\section{The period printed by two surface plasmons}

Two plane waves of vacuum wavelength $\lambda$ that cross in a resist of real relative permittivity $\varepsilon_d>0$, at angles $\pm\theta$ to the normal of the resist layer, have wave numbers $\pm k_0\sqrt{\varepsilon_d}\sin\theta$ along the layer, where $k_0=2\pi/\lambda$. Their interference term oscillates with the difference of these wave numbers. Its period is therefore $\lambda/(2\sqrt{\varepsilon_d}\sin\theta)$, which cannot fall below
\begin{equation}
p_0=\frac{\lambda}{2\sqrt{\varepsilon_d}} .
\label{eq:p0}
\end{equation}
This bound rests on the wave number normal to the layer being real. A surface plasmon, a wave bound to the boundary between a metal and the resist, decays along the normal and is not subject to it.

We derive the plasmon period from a model with one exponential in each medium and two counter-propagating waves. The model is solved in closed form for a lossless metal and then compared with the general result for an absorbing metal. A last step estimates how thick a lossless film with resist on both sides has to be to print the half-space period.

\subsection{Premises and conventions}

The metal, of relative permittivity $\varepsilon_m$, fills $z<0$, and the resist fills $z>0$. Both media are linear, local, homogeneous, isotropic and non-magnetic. The interface is flat and carries no free charge or current. All fields are independent of $y$ and vary in time as $e^{-i\omega t}$ with $\omega=ck_0$, so that absorption corresponds to a positive imaginary part of the permittivity. A prime and a double prime denote real and imaginary parts.

The sources lie outside the region considered, and within this region the field consists of the bound waves alone. The resist is taken to record a dose proportional to
\begin{equation}
W=|E_x|^2+|E_y|^2+|E_z|^2
\label{eq:dose}
\end{equation}
without acting back on the field, so $\varepsilon_d$ stays real and constant during the exposure.

For fields independent of $y$, Maxwell's equations separate into two polarisations. In the transverse magnetic one, $\mathbf H=H(x,z)\,\hat{\mathbf y}$, and the law $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E$ gives, in a medium of relative permittivity $\varepsilon$,
\begin{equation}
E_x=-\frac{i}{\omega\varepsilon_0\varepsilon}\,\frac{\partial H}{\partial z},
\qquad
E_z=\frac{i}{\omega\varepsilon_0\varepsilon}\,\frac{\partial H}{\partial x},
\qquad E_y=0 .
\label{eq:fields}
\end{equation}
Inserting these components in Faraday's law yields
\begin{equation}
\frac{\partial^2H}{\partial x^2}+\frac{\partial^2H}{\partial z^2}+k_0^2\varepsilon H=0 .
\label{eq:helm}
\end{equation}
The tangential fields $H$ and $E_x$ are continuous at $z=0$. By Eq.~\eqref{eq:fields}, the second condition is the continuity of $\varepsilon^{-1}\partial H/\partial z$.

\subsection{One bound mode from two amplitudes}

A bound wave of wave number $\beta$ along $x$ needs one decaying exponential on each side of the interface:
\begin{equation}
H=\begin{cases}
H_d\,e^{i\beta x-\kappa_d z}, & z>0,\\
H_m\,e^{i\beta x+\kappa_m z}, & z<0,
\end{cases}
\qquad \kappa_d'>0,\quad \kappa_m'>0 .
\label{eq:ansatz}
\end{equation}
Equation~\eqref{eq:helm} ties the decay constants to $\beta$,
\begin{equation}
\kappa_d^2=\beta^2-k_0^2\varepsilon_d,
\qquad
\kappa_m^2=\beta^2-k_0^2\varepsilon_m ,
\label{eq:kappa}
\end{equation}
and the two boundary conditions become
\begin{equation}
\begin{pmatrix}
1 & -1\\
\kappa_d/\varepsilon_d & \kappa_m/\varepsilon_m
\end{pmatrix}
\begin{pmatrix}H_d\\ H_m\end{pmatrix}=0 .
\label{eq:matrix}
\end{equation}
A non-zero solution has $H_d=H_m$ and requires the determinant to vanish:
\begin{equation}
\frac{\kappa_d}{\varepsilon_d}+\frac{\kappa_m}{\varepsilon_m}=0 .
\label{eq:det}
\end{equation}
In the other polarisation the electric field lies along $y$, and $E_y$ and $\partial E_y/\partial z$ are continuous. The same steps then give $\kappa_d+\kappa_m=0$, which two numbers with positive real parts cannot satisfy. The bound wave is thus transverse magnetic.

To solve Eq.~\eqref{eq:det}, subtract the two relations \eqref{eq:kappa} to obtain $\kappa_m^2-\kappa_d^2=k_0^2(\varepsilon_d-\varepsilon_m)$, and substitute $\kappa_m=-(\varepsilon_m/\varepsilon_d)\kappa_d$. The case $\varepsilon_m=\varepsilon_d$ is excluded because it would give $\kappa_m=-\kappa_d$. Division by $\varepsilon_m-\varepsilon_d$ leaves
\begin{equation}
(\varepsilon_m+\varepsilon_d)\,\kappa_d^2=-k_0^2\varepsilon_d^2 .
\label{eq:kd2}
\end{equation}

Now let the metal be lossless, with $\varepsilon_m$ real. For $\varepsilon_m>-\varepsilon_d$, Eq.~\eqref{eq:kd2} makes $\kappa_d$ imaginary, so the field does not decay into the resist. For $\varepsilon_m=-\varepsilon_d$ it has no solution. For $\varepsilon_m<-\varepsilon_d$ the quantity
\begin{equation}
s=\sqrt{-(\varepsilon_m+\varepsilon_d)}
\label{eq:s}
\end{equation}
is real and positive, and so are both decay constants,
\begin{equation}
\kappa_d=k_0\,\frac{\varepsilon_d}{s},
\qquad
\kappa_m=k_0\left(s+\frac{\varepsilon_d}{s}\right).
\label{eq:decay}
\end{equation}
A lossless metal therefore carries a bound mode if and only if $\varepsilon_m<-\varepsilon_d$. We write $\beta=k_0n$, where $n$ is the effective index of the mode. The first of Eqs.~\eqref{eq:kappa} gives
\begin{equation}
n^2=\varepsilon_d+\frac{\varepsilon_d^2}{s^2}
=\frac{\varepsilon_m\varepsilon_d}{\varepsilon_m+\varepsilon_d},
\qquad
\frac{\kappa_d^2}{\beta^2}=-\frac{\varepsilon_d}{\varepsilon_m}.
\label{eq:index}
\end{equation}
We take the root with $n'>0$. The wave number enters Eq.~\eqref{eq:kappa} as $\beta^2$, so a second mode with wave number $-\beta$ has the same decay constants and runs in the opposite direction.

\subsection{Two modes and their fringes}

A single lossless mode has a dose independent of $x$, so two modes are the fewest that print a pattern. Give them the amplitudes $H_0e^{\pm i\varphi/2}$, with $H_0$ and $\varphi$ real. In the resist their sum is
\begin{equation}
H=2H_0\cos(\beta x+\varphi/2)\,e^{-\kappa_d z},
\label{eq:standing}
\end{equation}
and Eq.~\eqref{eq:fields} gives
\begin{equation}
\begin{aligned}
E_x&=\frac{2iH_0\kappa_d}{\omega\varepsilon_0\varepsilon_d}\,
\cos(\beta x+\varphi/2)\,e^{-\kappa_d z},\\
E_z&=-\frac{2iH_0\beta}{\omega\varepsilon_0\varepsilon_d}\,
\sin(\beta x+\varphi/2)\,e^{-\kappa_d z}.
\end{aligned}
\label{eq:ExEz}
\end{equation}
Adding the squared moduli and using the double-angle formulas, we find
\begin{equation}
W=W_0\,e^{-z/\delta}\left[1-V\cos(2\beta x+\varphi)\right],
\label{eq:W}
\end{equation}
where
\begin{equation}
W_0=\frac{2H_0^2(\beta^2+\kappa_d^2)}{(\omega\varepsilon_0\varepsilon_d)^2},
\qquad
V=\frac{\beta^2-\kappa_d^2}{\beta^2+\kappa_d^2},
\qquad
\delta=\frac{1}{2\kappa_d}.
\label{eq:WVd}
\end{equation}
Here $V$ is the visibility $(W_{\max}-W_{\min})/(W_{\max}+W_{\min})$ at fixed height, and $\delta$ is the height over which the dose falls by a factor $e$. The dependences on $x$ and $z$ factorise, so period and visibility are the same at every height. The phase $\varphi$ translates the pattern without changing its shape.

The dose repeats when $2\beta x$ advances by $2\pi$. The printed period is consequently half the plasmon wavelength $2\pi/\beta$:
\begin{equation}
p=\frac{\pi}{\beta}
=\frac{\lambda}{2}\sqrt{\frac{\varepsilon_m+\varepsilon_d}{\varepsilon_m\varepsilon_d}} .
\label{eq:p}
\end{equation}
The period, the visibility and the decay depth can be expressed through $p_0$ and the ratio
\begin{equation}
u=\frac{\varepsilon_d}{|\varepsilon_m|},\qquad 0<u<1 ,
\label{eq:u}
\end{equation}
which equals $\kappa_d^2/\beta^2$ by Eq.~\eqref{eq:index}. Equations~\eqref{eq:WVd} and \eqref{eq:p} become
\begin{equation}
p=p_0\sqrt{1-u},
\qquad
V=\frac{1-u}{1+u},
\qquad
\delta=\frac{p_0}{2\pi}\sqrt{\frac{1-u}{u}} .
\label{eq:closed}
\end{equation}
The first relation shows that $p<p_0$ for every lossless metal that carries a bound mode. As $u\to0$ the period approaches $p_0$, the visibility approaches unity and the field extends ever farther into the resist. As $u\to1$, that is, as $\varepsilon_m$ approaches $-\varepsilon_d$ from below, period, visibility and depth all tend to zero.

The loss of visibility follows from Eq.~\eqref{eq:ExEz}. The maxima of $|E_x|^2$ lie at the zeros of $|E_z|^2$, and their height is $u$ times that of the maxima of $|E_z|^2$. The tangential component thus fills in the dark fringes of the normal component. Eliminating $u$ from Eq.~\eqref{eq:closed} gives a relation that no longer contains the metal:
\begin{equation}
\frac{p}{p_0}=\sqrt{\frac{2V}{1+V}} .
\label{eq:trade}
\end{equation}
A visibility of at least $1/2$, for example, requires $u\le1/3$ and hence $p\ge p_0\sqrt{2/3}$.

To turn the dose into a profile, suppose that the resist is converted wherever $W$ exceeds a threshold $W_t$. Let $W_t<W_0(1-V)$, so that the converted layer is continuous. Solving $W=W_t$ in Eq.~\eqref{eq:W} gives its upper boundary,
\begin{equation}
z_t(x)=\delta\,\ln\!\left\{\frac{W_0}{W_t}\left[1-V\cos(2\beta x+\varphi)\right]\right\},
\label{eq:profile}
\end{equation}
which has the period $p$. The height of this relief from valley to crest is
\begin{equation}
h=\delta\ln\frac{1+V}{1-V}=\delta\ln\frac1u .
\label{eq:relief}
\end{equation}
A larger dose raises the whole boundary and leaves $p$ and $h$ unchanged.

\subsection{The model in numbers}

Take $\lambda=436$~nm, a model resist with the assumed permittivity $\varepsilon_d=2.9$, and a model metal with the assumed permittivity $\varepsilon_m=-6$. All numbers that follow are properties of this model and are not data for silver or for a particular resist.

The bound \eqref{eq:p0} is $p_0=128$~nm. With $u=0.483$ the effective index is $n=2.369$, against the refractive index $\sqrt{\varepsilon_d}=1.703$ of the resist. The printed period is
\begin{equation}
p=92.02\ \mathrm{nm}=0.719\,p_0 ,
\label{eq:pnum}
\end{equation}
so the half-pitch is 46.0~nm. The visibility is $V=0.348$, the dose decays over $\delta=21.1$~nm, and the relief is $h=15.3$~nm high. In the metal the field amplitude decays over $1/\kappa_m=20.4$~nm. Raising the visibility to $1/2$ by a change of metal would lengthen the period to 105~nm.

Table~\ref{tab:lossless} evaluates Eqs.~\eqref{eq:closed} and \eqref{eq:relief} for this metal and for three further assumed values of $\varepsilon_m$. Since $p$, $V$, $\delta$ and $h$ are all decreasing functions of $u$, a shorter period comes with weaker and shallower fringes.

\begin{table}[ht]
\centering
\caption{Fringes of the lossless two-mode model for assumed values of $\varepsilon_m$, at $\lambda=436$~nm and $\varepsilon_d=2.9$.}
\label{tab:lossless}
\begin{tabular}{cccccc}
\hline
$\varepsilon_m$ & $u$ & $p$ (nm) & $V$ & $\delta$ (nm) & $h$ (nm)\\
\hline
$-12$ & 0.242 & 111 & 0.611 & 36.1 & 51.3\\
$-6$ & 0.483 & 92.0 & 0.348 & 21.1 & 15.3\\
$-4$ & 0.725 & 67.1 & 0.159 & 12.5 & 4.04\\
$-3$ & 0.967 & 23.4 & 0.0169 & 3.78 & 0.128\\
\hline
\end{tabular}
\end{table}

\subsection{Comparison with the general result}

We now admit absorption and unequal amplitudes. Let
\begin{equation}
\varepsilon_m=-a+i\varepsilon_m'',
\qquad
D=a-\varepsilon_d>0,
\qquad
\varepsilon_m''\ge0 .
\label{eq:lossy}
\end{equation}
The steps leading to Eq.~\eqref{eq:kd2} did not require $\varepsilon_m$ to be real. Now $s^2=D-i\varepsilon_m''$, and we choose the root $s$ with positive real part. Then $1/s$ has a positive real part too, and so have both decay constants in Eq.~\eqref{eq:decay}. The mode remains bound, and Eq.~\eqref{eq:index} holds with
\begin{equation}
n^2=\varepsilon_d+\varepsilon_d^2\,\frac{D+i\varepsilon_m''}{D^2+\varepsilon_m''^2} .
\label{eq:nsq}
\end{equation}
The imaginary part $2n'n''$ is non-negative, so $\beta''=k_0n''\ge0$. For $\varepsilon_m''>0$ each wave is damped along its direction of travel, and its intensity falls by a factor $e$ over the length $L=1/(2\beta'')$.

For arbitrary non-zero complex amplitudes $A_\pm$, the field in the resist is
\begin{equation}
H=(f_++f_-)\,e^{-\kappa_d z},
\qquad
f_\pm=A_\pm e^{\pm i\beta x}.
\label{eq:Hgen}
\end{equation}
By Eq.~\eqref{eq:fields}, $E_x$ is proportional to $\kappa_d(f_++f_-)$ and $E_z$ to $\beta(f_+-f_-)$, with factors of equal modulus. The cross term contains
\begin{equation}
f_+f_-^*=A_+A_-^*\,e^{2i\beta'x},
\label{eq:cross}
\end{equation}
from which $\beta''$ has dropped out, because the decay of one wave with increasing $x$ compensates the growth of the other. Define $H_0^2=|A_+A_-|$, $\varphi=\arg(A_+A_-^*)$ and $\rho=\ln|A_+/A_-|$. Then $|f_+|^2+|f_-|^2=2H_0^2\cosh(x/L-\rho)$, and the dose is
\begin{equation}
W=W_0\,e^{-z/\delta}\left[\cosh\!\left(\frac xL-\rho\right)-V\cos(2\beta'x+\varphi)\right].
\label{eq:Wgen}
\end{equation}
The constants $W_0$ and $V$ are those of Eq.~\eqref{eq:WVd} with $|\beta|^2$ and $|\kappa_d|^2$ in place of $\beta^2$ and $\kappa_d^2$, and $\delta=1/(2\kappa_d')$. Taking the modulus in Eq.~\eqref{eq:index} shows that $V=(1-u)/(1+u)$ still holds, with $|\varepsilon_m|$ in Eq.~\eqref{eq:u} now the modulus of a complex number.

Equation~\eqref{eq:Wgen} is a sinusoid of constant amplitude on a smooth background. We define the period as that of the sinusoid, $\pi/\beta'$, and obtain the general result
\begin{equation}
p=\frac{\lambda}{2n'}
=\frac{\lambda}{2\,\mathrm{Re}\sqrt{\dfrac{\varepsilon_m\varepsilon_d}{\varepsilon_m+\varepsilon_d}}} .
\label{eq:pgen}
\end{equation}
It is independent of the amplitudes and phases of the two waves, and for $\varepsilon_m''=0$ it reduces to Eq.~\eqref{eq:p}. The real part is taken before the reciprocal. Since $\mathrm{Re}(1/n)=n'/(n'^2+n''^2)$, the opposite order gives
\begin{equation}
\frac{\lambda}{2}\,\mathrm{Re}\sqrt{\frac{\varepsilon_m+\varepsilon_d}{\varepsilon_m\varepsilon_d}}
=\frac{p}{1+(n''/n')^2},
\label{eq:order}
\end{equation}
which agrees with $p$ through first order in $n''/n'$.

The inequality $p<p_0$ survives absorption. By Eq.~\eqref{eq:nsq}, $D>0$ implies $\mathrm{Re}(n^2)>\varepsilon_d$, and $n'^2=\mathrm{Re}(n^2)+n''^2$ is at least as large. The limit $p\to0$ of the lossless model does not survive. Because $|s^2|\ge\varepsilon_m''$, the triangle inequality applied to Eq.~\eqref{eq:index} gives $n'^2\le|n^2|\le\varepsilon_d+\varepsilon_d^2/\varepsilon_m''$. For $\varepsilon_m'<-\varepsilon_d$ and any $\varepsilon_m''>0$, therefore,
\begin{equation}
\frac{p_0}{\sqrt{1+\varepsilon_d/\varepsilon_m''}}\le p<p_0 .
\label{eq:bounds}
\end{equation}

For small absorption we expand $n$ about $\varepsilon_m=-a$, where it has the lossless value $n_0$. Differentiation of Eq.~\eqref{eq:index} at this point gives
\begin{equation}
\frac1{n_0}\frac{dn}{d\varepsilon_m}=\frac{\varepsilon_d}{2aD},
\qquad
\frac1{n_0}\frac{d^2n}{d\varepsilon_m^2}=\frac{\varepsilon_d(4a-\varepsilon_d)}{4a^2D^2}.
\label{eq:derivs}
\end{equation}
The nearest singularity is at $\varepsilon_m=-\varepsilon_d$, so the Taylor series converges for $\varepsilon_m''<D$. Its coefficients are real and the increment $i\varepsilon_m''$ is imaginary. Odd orders thus contribute to $n''$ and even orders to $n'$. To leading order in each quantity,
\begin{equation}
\frac{n''}{n_0}\simeq\frac{\varepsilon_d\,\varepsilon_m''}{2aD},
\qquad
\frac{\Delta p}{p}\simeq\frac{\varepsilon_d(4a-\varepsilon_d)}{8a^2D^2}\,\varepsilon_m''^2 ,
\label{eq:series}
\end{equation}
where $\Delta p/p$ is the relative change from the lossless period. Absorption damps the waves in first order and lengthens the period in second order.

The damping limits the width of the printed field. In Eq.~\eqref{eq:Wgen} the ratio of the fringe amplitude to the background is $V/\cosh(x/L-\rho)$. It peaks at $x=\rho L$ and stays above half its peak value over a width $2L\,\mathrm{arcosh}\,2$. The number of periods in this width is
\begin{equation}
N=\frac{\mathrm{arcosh}\,2}{\pi}\,\frac{n'}{n''} .
\label{eq:N}
\end{equation}

Give the model metal with $a=6$ an assumed loss $\varepsilon_m''=0.3$. Then $n=2.364+0.0550\,i$, and Eq.~\eqref{eq:pgen} gives $p=92.20$~nm. This exceeds the lossless value \eqref{eq:pnum} by 0.198\,\%, where the expansion \eqref{eq:series} gives 0.199\,\%. The expression \eqref{eq:order} takes the value 92.15~nm. The peak visibility is 0.349, the damping length is $L=631$~nm, and $N=18.0$.

Table~\ref{tab:lossy} extends the comparison to all four model metals. In the first two rows the lossless model reproduces the general period to better than 1\,\%. In the last row $\varepsilon_m''$ exceeds $D$, so the expansion does not apply. There the lossless period lies below the lower bound \eqref{eq:bounds}, which is 39.2~nm, and $N<1$: the fringes fade within less than one period.

Admitting absorption preserves the inequality $p<p_0$ but removes the limit $p\to0$, as the plot of the lossless period \eqref{eq:p} and the general period \eqref{eq:pgen} against $a=-\varepsilon_m'$ shows for $\lambda=436$~nm, $\varepsilon_d=2.9$ and $\varepsilon_m''=0.3$. The two curves nearly coincide while $D=a-\varepsilon_d$ is large compared with $\varepsilon_m''$. As $a$ approaches $\varepsilon_d$, the lossless period falls towards zero, whereas the general period passes through a minimum and stays above the lower bound \eqref{eq:bounds} of 39.2~nm.

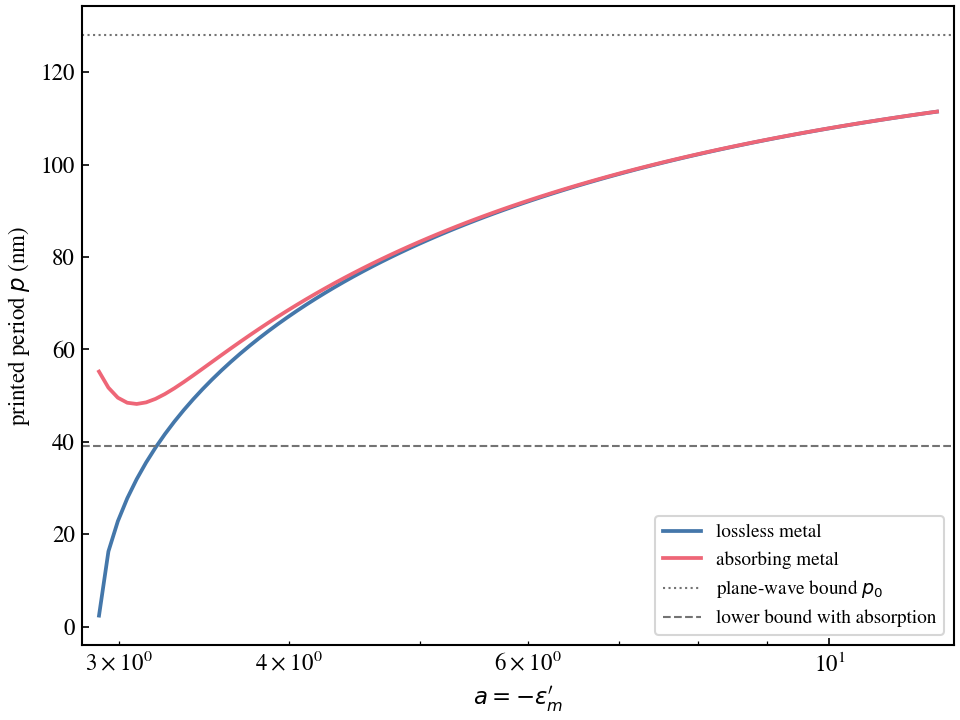

\begin{table}[ht]
\centering
\caption{The lossless period, Eq.~\eqref{eq:p}, against the general period, Eq.~\eqref{eq:pgen}, for the assumed loss $\varepsilon_m''=0.3$.}
\label{tab:lossy}
\begin{tabular}{ccccc}
\hline
$\varepsilon_m'$ & $\varepsilon_m''/D$ & lossless $p$ (nm) & general $p$ (nm) & $N$\\
\hline
$-12$ & 0.0330 & 111.48 & 111.49 & 105\\
$-6$ & 0.0968 & 92.02 & 92.20 & 18.0\\
$-4$ & 0.273 & 67.13 & 68.56 & 4.37\\
$-3$ & 3 & 23.37 & 49.39 & 0.647\\
\hline
\end{tabular}
\end{table}

\subsection{The condition for a thick metal}

Replace the half-space by a lossless film of thickness $t$ with the resist on both sides, and measure $z$ from its midplane. By mirror symmetry the modes can be taken even or odd, with $H$ proportional to $\cosh\kappa_mz$ or $\sinh\kappa_mz$ inside the film. Matching $H$ and $\varepsilon^{-1}\partial H/\partial z$ to a decaying exponential at $z=t/2$ replaces Eq.~\eqref{eq:det} by
\begin{equation}
\frac{\kappa_d}{\varepsilon_d}+\frac{\kappa_m}{\varepsilon_m}\,T=0,
\qquad
T=\begin{cases}
\tanh(\kappa_mt/2), & \text{even},\\
\coth(\kappa_mt/2), & \text{odd}.
\end{cases}
\label{eq:film}
\end{equation}
For large $\kappa_mt$ we have $T-1\simeq\mp2e^{-\kappa_mt}$, with the upper sign for the even mode. We linearise Eq.~\eqref{eq:film} about the half-space solution, at which $\kappa_m/\varepsilon_m=-\kappa_d/\varepsilon_d$. Using $d\kappa/d\beta=\beta/\kappa$ for both decay constants, we find
\begin{equation}
\frac{\beta(1-u^2)}{\varepsilon_d\kappa_d}\,\Delta\beta\simeq\frac{\kappa_d}{\varepsilon_d}\,(T-1).
\label{eq:lin}
\end{equation}
With $\kappa_d^2/\beta^2=u$ and $\Delta p/p\simeq-\Delta\beta/\beta$, a counter-propagating pair of modes of the same parity prints a period shifted by
\begin{equation}
\frac{\Delta p}{p}\simeq\pm\frac{2u}{1-u^2}\,e^{-\kappa_mt} .
\label{eq:thick}
\end{equation}
This film is thick, for the purpose of Eq.~\eqref{eq:p}, when $\kappa_mt$ is large and the magnitude of the shift is smaller than the relative tolerance on the period.

For the lossless model metal with $\varepsilon_m=-6$ and an assumed thickness $t=100$~nm, $\kappa_mt=4.91$ and Eq.~\eqref{eq:thick} gives shifts of $\pm0.929$\,\%. Numerical solution of Eq.~\eqref{eq:film} gives periods of 92.88~nm for the even pair and 91.17~nm for the odd pair. They lie 0.940\,\% above and 0.918\,\% below the half-space period of 92.02~nm.